**The result.** A closed mixture at constant temperature and volume has $n$ species and $m$ reversible elementary reactions. Species $i$ has equilibrium concentration $c_i>0$, and reaction $j$ has stoichiometric coefficients $\nu_{ij}$, negative for reactants and positive for products. At equilibrium reaction $j$ runs at the same rate $R_j>0$ in both directions; this is its exchange rate. Let $\xi_j$ be its extent per volume, measured from equilibrium. To first order in the deviation,

$$\dot\xi=-R\,g\,\xi,\qquad R=\mathrm{diag}(R_j),\qquad g_{jk}=\sum_i\frac{\nu_{ij}\nu_{ik}}{c_i}.$$

The eigenvalues $\lambda=1/\tau$ of $Rg$ are real and non-negative, and $Rg$ has a full set of real eigenvectors, the normal modes of reaction. Counted with multiplicity, the number of nonzero eigenvalues is $s=\mathrm{rank}\,\nu$, the number of independent reactions.

Below, $W=\mathrm{diag}(1/c_i)$, so that $g=\nu^{T}W\nu$.

**Comment 1, on the system used as illustration.** A model gate oxide holds a dilute neutral point defect with three configurations A, B and C. They interconvert in a triangle: reaction 1 is A ⇌ B, reaction 2 is B ⇌ C, reaction 3 is C ⇌ A. With rows A, B, C,

$$\nu=\begin{pmatrix}-1&0&1\\1&-1&0\\0&1&-1\end{pmatrix}.$$

The columns add to zero and any two of them are independent, so $m=3$ and $s=2$.

**Comment 2, on where $-Rg\,\xi$ comes from.** Let $a_{ij}$ and $b_{ij}$ be the numbers of molecules of $i$ on the left and right of reaction $j$, so $\nu_{ij}=b_{ij}-a_{ij}$. Write the concentrations as $c_i+y_i$. By mass action, and because both directions run at $R_j$ when $y=0$,

$$\dot\xi_j=R_j\left[\prod_i\Big(1+\frac{y_i}{c_i}\Big)^{a_{ij}}-\prod_i\Big(1+\frac{y_i}{c_i}\Big)^{b_{ij}}\right].$$

To first order the bracket is $\sum_i(a_{ij}-b_{ij})\,y_i/c_i$. Hence

$$\dot\xi=-R\,\nu^{T}W\,y .$$

The reference equilibrium has the same conserved totals as the disturbed mixture, and the disturbance can be reached by reaction, so $y=\nu\xi$. Substitution gives $\dot\xi=-R\,\nu^TW\nu\,\xi=-Rg\,\xi$.

In the triangle each side of a reaction is one defect. The bracket is then linear in $y$ without truncation, and the law holds for deviations of any size.

## First derivation: a similarity transformation

**Comment 3, on why symmetry of the factors is not enough.** Both $R$ and $g$ are symmetric, but the $jk$ entry of $Rg$ is $R_jg_{jk}$ and the $kj$ entry is $R_kg_{jk}$. These differ when $R_j\ne R_k$ and $g_{jk}\neq0$. The symmetry appears after a change of scale. Since $R_j>0$, the matrix $R^{1/2}=\mathrm{diag}(\sqrt{R_j})$ is real and invertible, and

$$R^{-1/2}(Rg)R^{1/2}=R^{1/2}gR^{1/2}\equiv S .$$

$S$ is real and symmetric. By the spectral theorem it has real eigenvalues and $m$ orthonormal real eigenvectors $z$. If $Sz=\lambda z$, then $Rg\,(R^{1/2}z)=\lambda\,(R^{1/2}z)$. So $Rg$ has the same eigenvalues, with the $m$ independent real eigenvectors $R^{1/2}z$.

**Comment 4, on the sign.** For every real $z$,

$$z^{T}Sz=\sum_i\frac1{c_i}\Big(\sum_j\nu_{ij}\sqrt{R_j}\,z_j\Big)^2\ge0 .$$

For a normalised eigenvector the left side is $\lambda$, so $\lambda\ge0$.

**Comment 5, on the count.** If $Sz=0$, the sum of squares vanishes, and since every $1/c_i$ is positive, $\nu R^{1/2}z=0$. Conversely, $\nu R^{1/2}z=0$ gives $Sz=R^{1/2}\nu^TW\,(\nu R^{1/2}z)=0$. As $R^{1/2}$ is invertible, the null space of $S$ has the dimension of the null space of $\nu$, which is $m-s$. For a symmetric matrix this dimension is the multiplicity of the eigenvalue zero. The remaining $s$ eigenvalues are positive. This completes the first derivation.

## Second derivation: a maximum principle for concentrations

**Comment 6, on the change of variable.** Multiply $\dot\xi=-R\nu^TWy$ by $\nu$:

$$\dot y=-Ky,\qquad K=\nu R\,\nu^{T}W .$$

The deviations $y=\nu\xi$ fill the column space $\mathcal S$ of $\nu$, which has dimension $s$, and $K$ maps $\mathcal S$ into itself. If $s=0$, then $\nu=0$ and $Rg=0$, and the result is immediate. For $s\ge1$ define two quadratic forms on $\mathcal S$:

$$Q(y)=y^TWy=\sum_i\frac{y_i^2}{c_i},\qquad P(y)=y^TWKy=\sum_jR_j\Big(\sum_i\frac{\nu_{ij}y_i}{c_i}\Big)^2 .$$

Along the motion $\dot Q=-2P$.

**Comment 7, on finding the fastest mode.** The set $Q(y)=1$ in $\mathcal S$ is an ellipsoid, closed and bounded, so the continuous function $P$ has a maximum $\lambda_1$ on it, at a real vector $y_1$. Then $P-\lambda_1Q\le0$ on all of $\mathcal S$, with equality at $y_1$. Its derivative at $y_1$ along any $h$ in $\mathcal S$ therefore vanishes:

$$2\,h^{T}W\,(Ky_1-\lambda_1y_1)=0 .$$

The vector in brackets lies in $\mathcal S$ and may itself be taken as $h$. Then $Q(Ky_1-\lambda_1y_1)=0$, and since $Q$ is positive for every nonzero vector, $Ky_1=\lambda_1y_1$.

**Comment 8, on finding the others.** Let $\mathcal S_1$ contain the vectors $y$ of $\mathcal S$ with $y_1^TWy=0$. The matrix $WK=W\nu R\nu^TW$ is symmetric, so for $y$ in $\mathcal S_1$

$$y_1^TW(Ky)=(Ky_1)^TWy=\lambda_1\,y_1^TWy=0 .$$

Thus $K$ maps $\mathcal S_1$ into itself, and the argument of Comment 7 applies there. Each step lowers the dimension by one. After $s$ steps there are $s$ independent real modes $y_1,\dots,y_s$ with real rates $\lambda_a=P(y_a)/Q(y_a)$.

**Comment 9, on why none of these rates is zero.** Suppose $P(y)=0$ for some $y=\nu x$ in $\mathcal S$. All $R_j$ are positive, so $\nu^TWy=0$, and $Q(y)=x^T\nu^TWy=0$, which forces $y=0$. Hence every $\lambda_a>0$.

**Comment 10, on returning to the extents.** Put $\xi_a=R\,\nu^TWy_a/\lambda_a$. Then $\nu\xi_a=Ky_a/\lambda_a=y_a$, and

$$Rg\,\xi_a=R\,\nu^TW\,\nu\xi_a=R\,\nu^TWy_a=\lambda_a\xi_a .$$

Add a basis of the $m-s$ dimensional null space of $\nu$; these vectors satisfy $Rg\,\xi=0$. If a combination of all $m$ vectors vanishes, applying $\nu$ leaves a vanishing combination of the $y_a$, so their coefficients are zero, and then so are the rest. The $m$ vectors form a real eigenbasis of $Rg$ with $s$ positive eigenvalues and $m-s$ zeros. This completes the second derivation.

## The triangle in numbers

**Comment 11, on the zero eigenvalue.** The vector $(1,1,1)^T$ satisfies $\nu\xi=0$: equal advances around the triangle change no concentration. The zero belongs to the bookkeeping of extents and gives no decay of any concentration. For the other two rates, each principal $2\times2$ minor of $g$ equals $N/(c_Ac_Bc_C)$ with $N=c_A+c_B+c_C$. The characteristic equation is therefore $\lambda(\lambda^2-T\lambda+M)=0$, where

$$T=R_1\Big(\frac1{c_A}+\frac1{c_B}\Big)+R_2\Big(\frac1{c_B}+\frac1{c_C}\Big)+R_3\Big(\frac1{c_C}+\frac1{c_A}\Big),$$

$$M=(R_1R_2+R_2R_3+R_3R_1)\frac{N}{c_Ac_Bc_C},\qquad \lambda_\pm=\frac{T\pm\sqrt{T^2-4M}}2 .$$

Take assumed equilibrium concentrations of 5 × 10¹⁷, 3 × 10¹⁷ and 2 × 10¹⁷ cm⁻³ for A, B and C, and assumed exchange rates of 2 × 10¹⁷, 10¹⁷ and 4 × 10¹⁷ cm⁻³ s⁻¹ for reactions 1, 2 and 3. The model's relaxation rates follow, first with all three reactions and then with reaction 3 removed at the same equilibrium concentrations:

| Reactions present | $\lambda_+$ / s⁻¹ | $\lambda_-$ / s⁻¹ |
|---|---|---|
| 1, 2, 3 | 3.28 | 1.42 |
| 1, 2 | 1.44 | 0.464 |

With all three reactions the relaxation times are 0.305 s and 0.702 s. Closing the triangle raises both rates but adds no third relaxation time, because $s$ stays at 2.

The relaxation rates $\lambda_+$ and $\lambda_-$ are plotted against the exchange rate $R_3$, with $c_A$, $c_B$ and $c_C$ held at 5 × 10¹⁷, 3 × 10¹⁷ and 2 × 10¹⁷ cm⁻³ and $R_1$ and $R_2$ at 2 × 10¹⁷ and 10¹⁷ cm⁻³ s⁻¹. Both rise from their two-reaction values at $R_3=0$ and come close to each other without meeting. Beyond this approach $\lambda_+$ climbs steadily, while $\lambda_-$ levels off.

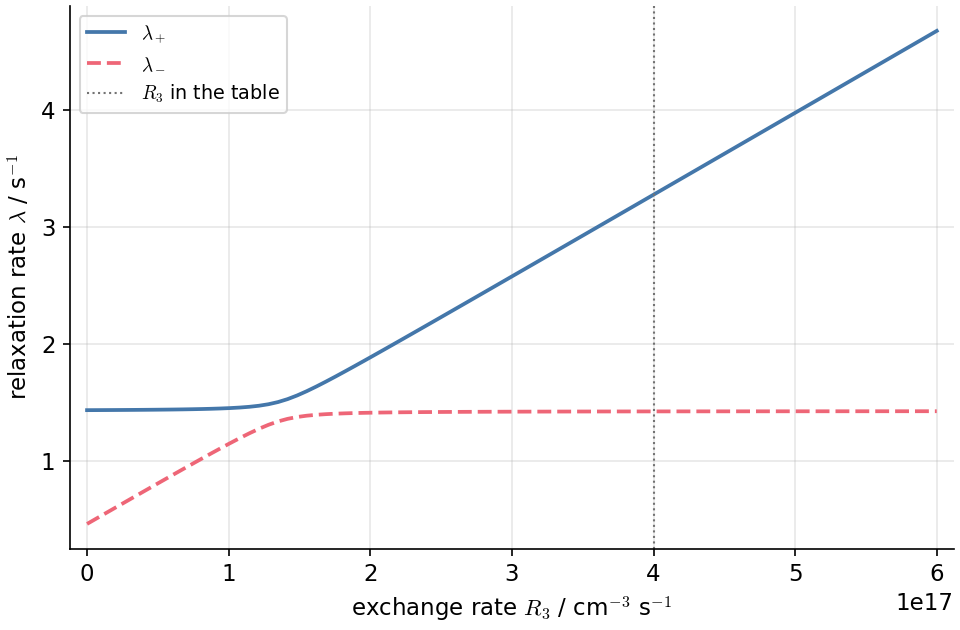

**Comment 12, on multiplicity.** If all three $c_i$ equal $c$ and all three $R_j$ equal $r$, then $T^2=4M$ and both nonzero rates are $3r/c$. Two independent reactions then show a single relaxation time, which the theorem counts twice.

## What each route assumes

**Comment 13, on the shared premises.** Both routes start from the linear law of Comment 2. They share its premises: a closed system at constant temperature and volume, elementary mass-action steps, positive equilibrium concentrations, first order in the deviation, and equal forward and reverse rates for each reaction at equilibrium.

A stationary state alone does not replace this last premise. Let the triangle run one way, A → B → C → A, with the same rate constant $k$ on each edge. Equal concentrations are stationary, yet the decay rates are $0$ and $k(3\pm i\sqrt3)/2$, and the two complex ones describe damped oscillation.

**Comment 14, on the first route.** It assumes the spectral theorem for real symmetric matrices and needs $R_j>0$ to invert $R^{1/2}$. A reaction with $R_j=0$ is deleted before $m$ and $s$ are counted. The route works on all extents at once, so the zeros appear together with the decay rates.

**Comment 15, on the second route.** It assumes that a continuous function attains its maximum on a closed bounded set in finite dimension. It uses neither the spectral theorem nor a matrix square root. It needs $y$ to lie in $\mathcal S$, and $R_j>0$ enters in Comment 9 to exclude zero rates. The route finds the decay rates of concentrations first; the zeros enter with the return to extents.